Solvent annealing: how the speed-up responds to uptake, χ and temperature

Model
A film of a model high-χ diblock copolymer takes up solvent from mixed toluene–heptane vapour until its polymer volume fraction is φ. Premises: the film stays ordered, the absorbed mixture dilutes both blocks equally, and the relaxation time is

t(φ) = τ₀ exp[b/f(φ) + αχNφ].

Here f is the free-volume fraction, χN the segregation strength of the dry copolymer, and b, α and τ₀ do not depend on φ. Free volume mixes linearly: f(φ) = f_p φ + f_s (1 − φ), with f_s > f_p for solvent and polymer.

Define the speed-up S = t(1)/t(φ), dry time over swollen time. Subtracting the two logarithms gives

ln S = b[1/f(1) − 1/f(φ)] + αχN(1 − φ).

The first term is the free-volume gain, the second the lowered segregation barrier. With linear mixing the first term equals b(f_s − f_p)(1 − φ)/[f_p f(φ)].

Starting state
φ = 0.8, with assumed b = 1, f_p = 0.05, f_s = 0.15, α = 0.2 and χN = 40. The terms are 5.71 and 1.60, so S = 1500.

Question
Each change below starts from this state and leaves all other parameters alone. What happens to S, and to the swollen time t(φ)?

A. More vapour at the same solvent ratio lowers φ to 0.7.
B. A copolymer of equal N but larger χ has an assumed χN = 60.
C. Warming adds an assumed δ = 0.01 to both f_p and f_s; the vapour supply is adjusted to hold φ.

Reasoning first
A. S rises. The solvent fraction 1 − φ grows by a factor of 1.5, and the barrier term grows with it. The free-volume term grows by less, because f(φ) in its denominator grows too. The dry time is unchanged, so t(φ) falls by the factor by which S rises.

B. S rises, through the barrier term alone: it is multiplied by exp[αΔ(χN)(1 − φ)]. But the swollen film keeps the fraction φ of the added barrier, so t(φ) is multiplied by exp[αΔ(χN)φ]. The anneal gets slower.

C. S falls. The slope of b/f is −b/f², steeper at f_p than at the larger f(φ), so warming shortens the dry time by the larger factor. The free-volume term is multiplied by f_p f(φ)/{[f_p + δ][f(φ) + δ]}, which is below 1. The swollen time still falls.

Then calculation
A. The terms become 7.50 and 2.40. S is multiplied by 13.3, and t(φ) by 0.0753.
B. The terms become 5.71 and 2.40. S is multiplied by 2.23, and t(φ) by 24.5.
C. The terms become 4.17 and 1.60. S is multiplied by 0.213, and t(φ) by 0.168.

What to compare
S compares a film with its own dry state. Change B raises S and lengthens the anneal; change C lowers S and shortens it. To choose between recipes by ordering time, compare t(φ), not S.

Comparing a film with its own dry state means following one curve of t(φ)/τ₀ from φ = 1 down to the swollen φ; on the logarithmic axis that drop is ln S. The curves are for the starting parameters, for χN = 60 (change B) and for both free-volume fractions raised by δ = 0.01 (change C), with b = 1, α = 0.2 and, before warming, f_p = 0.05 and f_s = 0.15. At φ = 0.8 curve B has the largest drop yet lies highest, while curve C has the smallest drop and lies lowest.

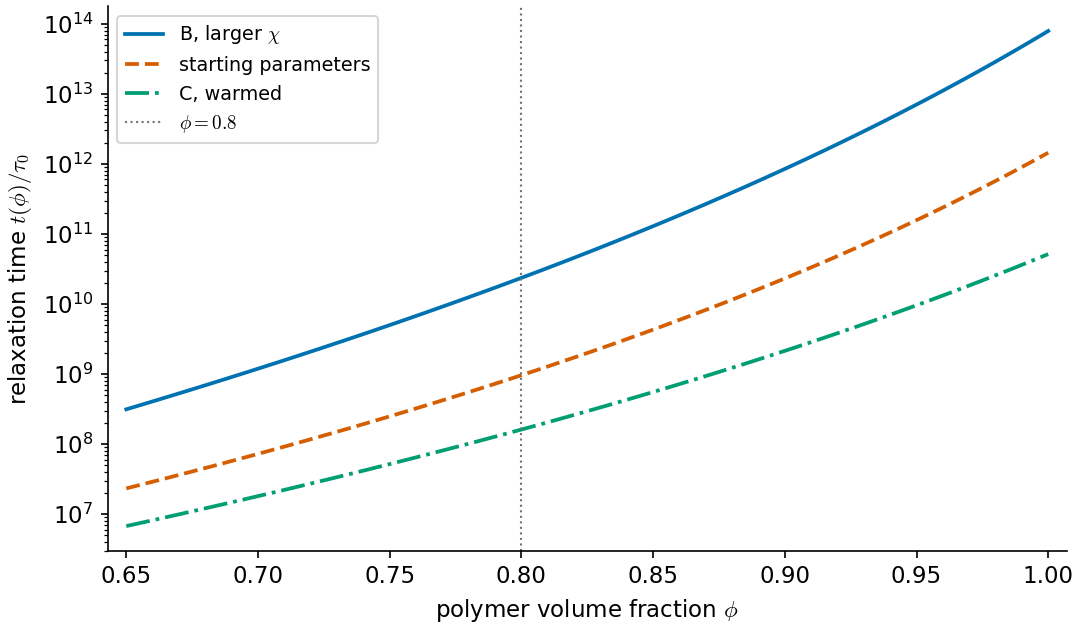

